# Excitation classes of the local MP2 interaction energy: limits and scaling

## Statement

Two rigid, neutral, closed-shell monomers A and B lie a distance $R$ apart at fixed orientation. Units have $4\pi\varepsilon_0=1$. The premises are:

- The reference is the restricted Hartree–Fock determinant of the dimer, whose occupied–virtual gap stays positive as $R\to\infty$.
- The real orthonormal orbitals are rotated within the occupied space ($i,j,k$) and within the virtual space ($r,s,t$). Each is assigned to one monomer and tends to an orbital of that monomer as $R\to\infty$. No excitation is dropped.
- Every product of an A orbital with a B orbital, and every Fock element between them, is $O(\lambda)$, where $\lambda=e^{-\kappa R}$ with $\kappa>0$. The symbol $O(\lambda^m)$ allows a power of $R$ as prefactor.

Let $K^{ij}_{rs}=(ir|js)$ be the Coulomb integral between the orbital products $ir$ and $js$, and $f$ the Fock matrix. The second-order Møller–Plesset (MP2) correlation energy and its amplitudes $T$ obey

$$E_2=\sum_{ijrs}K^{ij}_{rs}\left(2T^{ij}_{rs}-T^{ij}_{sr}\right),\tag{1}$$

$$\sum_t\left(f_{rt}T^{ij}_{ts}+f_{st}T^{ij}_{rt}\right)-\sum_k\left(f_{ik}T^{kj}_{rs}+f_{jk}T^{ik}_{rs}\right)=-K^{ij}_{rs}.\tag{2}$$

The correlation part of the interaction energy, $\Delta E_2$, is $E_2$ minus the values for the isolated monomers in their own bases. This subtraction is charged to the intramonomer class.

**Result.** Let $n$ count how many of the excitations $i\to r$ and $j\to s$ change monomer. Then $\Delta E_2$ splits without remainder into five classes.

| Class | $n$ | $i,j$ lie on | Contribution at large $R$ |
|---|---|---|---|
| Intramonomer | 0 | the same monomer | $O(R^{-3})$ |
| Dispersion | 0 | different monomers | $O(R^{-6})$ |
| Ionic | 1 | either | $O(\lambda^2)$ |
| Exchange-dispersion | 2 | different monomers | $O(\lambda^2)$ |
| Double transfer | 2 | the same monomer | $O(\lambda^4)$ |

In double transfer both electrons of one monomer enter the partner's virtual orbitals. Of the four intermonomer classes, dispersion alone can decay as a power. The intramonomer change can outlast it.

## Proof

**Partition.** Equation (2) keeps its form under rotations within either orbital space, and (1) is a full contraction of indices. Hence $E_2$ equals the canonical MP2 energy. The four indices have 16 patterns of monomer labels. The rows of the table take 2, 2, 8, 2 and 2 of them, each pattern once.

**Exponential classes.** By the third premise $K=O(\lambda^n)$. The operator on the left of (2) is invertible, because its eigenvalues are the positive canonical denominators. In an expansion of its inverse, each A–B Fock element changes $n$ by one and costs a factor $\lambda$. Thus $T=O(\lambda^n)$ too.

Swapping $r$ and $s$ maps the ionic and double-transfer classes onto themselves, so (1) gives them the orders $\lambda^2$ and $\lambda^4$. The swap interchanges dispersion and exchange-dispersion. The latter therefore contains an $O(\lambda^2)$ integral times a dispersion amplitude.

**Dispersion.** Orthogonality makes the products $ir$ and $js$ chargeless. With transition dipoles $\boldsymbol\mu$ and the unit vector $\hat{\mathbf R}$ from A to B, the multipole expansion starts at

$$(ir|js)=\frac{\boldsymbol\mu_{ir}\cdot\boldsymbol\mu_{js}-3(\boldsymbol\mu_{ir}\cdot\hat{\mathbf R})(\boldsymbol\mu_{js}\cdot\hat{\mathbf R})}{R^3}+O(R^{-4}).$$

Up to exponentially small terms, (2) couples dispersion amplitudes among themselves, so they are $O(R^{-3})$. The pair energy $e_{ij}$, the dispersion part of (1) at fixed $i,j$, is then $O(R^{-6})$.

**Intramonomer class.** A permanent dipole on one monomer produces a field of order $R^{-3}$ at the other. This field changes the orbitals and Fock elements in first order, so the class departs from its isolated value by $O(R^{-3})$.

## A solvable model

Give each monomer one occupied and one virtual orbital, and assume the following.

- The Fock matrix is diagonal, and every single excitation costs $\Delta_R=\Delta+b/R^3$. The constant $b>0$ represents the partner's dipole field.
- The integrals are $U$ in the intramonomer class, $U\lambda$ in the ionic class and $U\lambda^2$ in both classes with $n=2$, where $U>0$.
- The dispersion integral $D$ is the interaction of two opposed dipoles on the axis. Each consists of charges $\pm q$ a distance $a$ apart, with $\mu=qa$ and $R>a$.

Coulomb's law gives

$$D=q^2\left(\frac1{R-a}+\frac1{R+a}-\frac2R\right)=\frac{2\mu^2}{R(R^2-a^2)}.$$

Equation (2) reduces to $T=-K/(2\Delta_R)$, and each isolated monomer has the energy $-U^2/(2\Delta)$. Put $E_0=U^2/\Delta_R$, $d=D/U$ and $y=b/(\Delta R^3)$. Summing the patterns in (1) yields

$$\begin{aligned}
\Delta E_{\rm intra}&=yE_0, & E_{\rm disp}&=-(2d^2-d\lambda^2)E_0,\\
E_{\rm ion}&=-4\lambda^2E_0, & E_{\rm exd}&=(d\lambda^2-2\lambda^4)E_0,\\
E_{\rm dt}&=-\lambda^4E_0.
\end{aligned}\tag{3}$$

**Dimensional analysis.** The seven quantities $R,a,\kappa,\mu^2,b,U,\Delta$ involve two dimensions, energy and length, and so form five groups. The energy is quadratic in the integrals and inversely proportional to the gap, which removes $U/\Delta$ from $\Delta E_2/E_0$. Four groups remain:

$$u=\frac aR,\qquad x=\kappa R,\qquad y,\qquad \eta=\frac{\sqrt2\,\mu^2\kappa^3}{U}.$$

In these terms $\lambda=e^{-x}$ and $d=\sqrt2\,\eta/[x^3(1-u^2)]$.

## Limits

**Size, $u$.** For $u\ll1$ and $y\ll1$, expanding $(1-u^2)^{-2}(1+y)^{-1}$ gives

$$E_{\rm disp}=-\frac{C_6}{R^6}\left[1+\frac{2a^2}{R^2}-\frac{b}{\Delta R^3}+O(R^{-4})\right]+O(\lambda^2),\qquad C_6=\frac{8\mu^4}{\Delta}.$$

As $u\to1$ the inner charges meet, and the pole

$$D=\frac{q^2}{R-a}\left[1-\frac{3(R-a)}{2a}+\dots\right]$$

bounds the range of the model.

**Gap, $y$.** From (3), $\Delta E_{\rm intra}=(U^2/\Delta)\,y/(1+y)$. The last factor is $y-y^2+\dots$ for small $y$ and $1-1/y+\dots$ for large $y$. The regimes meet at $R_y=(b/\Delta)^{1/3}$. For $y\ll1$ the intramonomer change tends to $U^2b/(\Delta^2R^3)$, so it scales as $\Delta^{-2}$, whereas dispersion scales as $\Delta^{-1}$.

**Overlap, $x$.** For $x\ll1$ the ionic energy is $-4E_0(1-2x+\dots)$. The ratio $E_{\rm dt}/E_{\rm ion}=\lambda^2/4$ falls from $1/4$ as $x$ grows. For $x\gg1$ exchange-dispersion approaches $d\lambda^2E_0$, with the relative correction $-2\lambda^2/d$. It is then repulsive and smaller than the ionic term by the factor $d/4$.

## Crossovers

**Ionic term against dispersion.** The ionic energy equals the direct dispersion term $-2d^2E_0$ where

$$\eta=x(x^2-\alpha^2)e^{-x},\qquad \alpha=\kappa a.\tag{4}$$

The logarithm of the right side is concave for $x>\alpha$, so there are at most two roots. Between them the ionic term is the larger in magnitude.

For $\alpha=0$ a cube root turns (4) into $(-x/3)e^{-x/3}=-\eta^{1/3}/3$. The real branches of the Lambert function give

$$x_-=-3W_0\!\left(-\tfrac13\eta^{1/3}\right),\qquad x_+=-3W_{-1}\!\left(-\tfrac13\eta^{1/3}\right).$$

The function $x^3e^{-x}$ peaks at $x=3$ with the value $\eta_c=27e^{-3}$, which separates three regimes.

- For $\eta>\eta_c$ there is no root, and direct dispersion exceeds the ionic term at every $R>a$.
- Just below $\eta_c$, expanding $3\ln x-x$ to second order about 3 gives $x_\pm\simeq3\pm\sqrt{6\ln(\eta_c/\eta)}$.
- For $\eta\to0$, iterating $x=\eta^{1/3}e^{x/3}$ gives $x_-\simeq\eta^{1/3}+\eta^{2/3}/3$. With $L=\ln(1/\eta)$, iterating $x=L+3\ln x$ gives $x_+\simeq L+3\ln L+9(\ln L)/L$.

Linearising the logarithm of (4) in $\alpha^2$ shifts the outer root by $-\alpha^2/[x_+(x_+-3)]$.

**Intramonomer change against dispersion.** The condition $y=2d^2$ reads

$$R^3\left(1-\frac{a^2}{R^2}\right)^2=R_p^3,\qquad R_p=\left(\frac{8\mu^4\Delta}{U^2b}\right)^{1/3}.\tag{5}$$

The left side rises monotonically from zero, so there is one root. For $a\ll R_p$ it lies at $R_p[1+2a^2/(3R_p^2)+\dots]$. Beyond it the repulsive intramonomer change exceeds direct dispersion.

## Numbers for a model water dimer

Let the model represent one localised electron pair on each molecule of a water dimer. The assumed parameters are $U$ = 4 eV, $\Delta$ = 25 eV, $b$ = 0.3 eV Å³, $a$ = 0.5 Å, $\kappa$ = 1.2 Å⁻¹ and $q$ = 0.7 elementary charges. All results below belong to this model.

These values give $C_6$ = 0.996 eV Å⁶ and $\eta$ = 1.08, below $\eta_c$ = 1.34. The length $R_y$ = 0.229 Å is less than $a$, so $y<1$ throughout the model's range. Equation (3) gives the following energies in meV.

| Class | $R$ = 3 Å | $R$ = 4 Å | $R$ = 8 Å |
|---|---|---|---|
| Intramonomer change | 0.284 | 0.120 | 0.0150 |
| Dispersion | −1.43 | −0.250 | −0.00383 |
| Ionic | −1.91 | −0.173 | −1.17 × 10⁻⁵ |
| Exchange-dispersion | 0.0153 | 6.01 × 10⁻⁴ | 5.08 × 10⁻⁹ |
| Double transfer | −3.57 × 10⁻⁴ | −2.94 × 10⁻⁶ | −1.35 × 10⁻¹⁴ |
| Sum, $\Delta E_2$ | −3.04 | −0.303 | 0.0112 |

The class of largest magnitude is ionic at the first distance, dispersion at the second and intramonomer at the third.

The plot below shows the magnitudes of the three leading classes in (3) and of the sum of all five against $R$, for the same parameters. The vertical lines mark where direct dispersion equals the ionic term, which is the larger between the two roots of (4), and where it falls below the intramonomer change, at the root of (5). The sharp dip in $|\Delta E_2|$ is the change of sign from attraction to repulsion, beyond which the sum approaches the intramonomer curve.

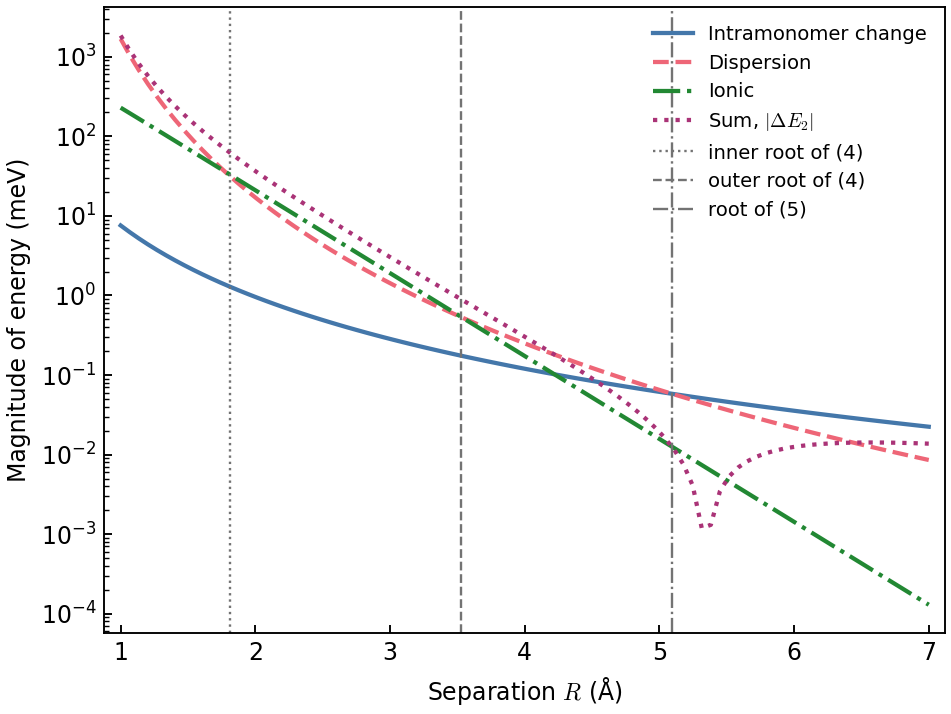

The roots of (4) lie at 1.81 Å and 3.529 Å. The point-dipole value $x_+/\kappa$ is 3.586 Å, which the $\alpha^2$ correction moves to 3.533 Å. The root of (5) lies at 5.094 Å, against $R_p$ = 5.061 Å. The sum $\Delta E_2$ changes from attractive to repulsive at 5.35 Å, and at large $R$ it approaches $C_3/R^3$ with $C_3=U^2b/\Delta^2$ = 0.00768 eV Å³.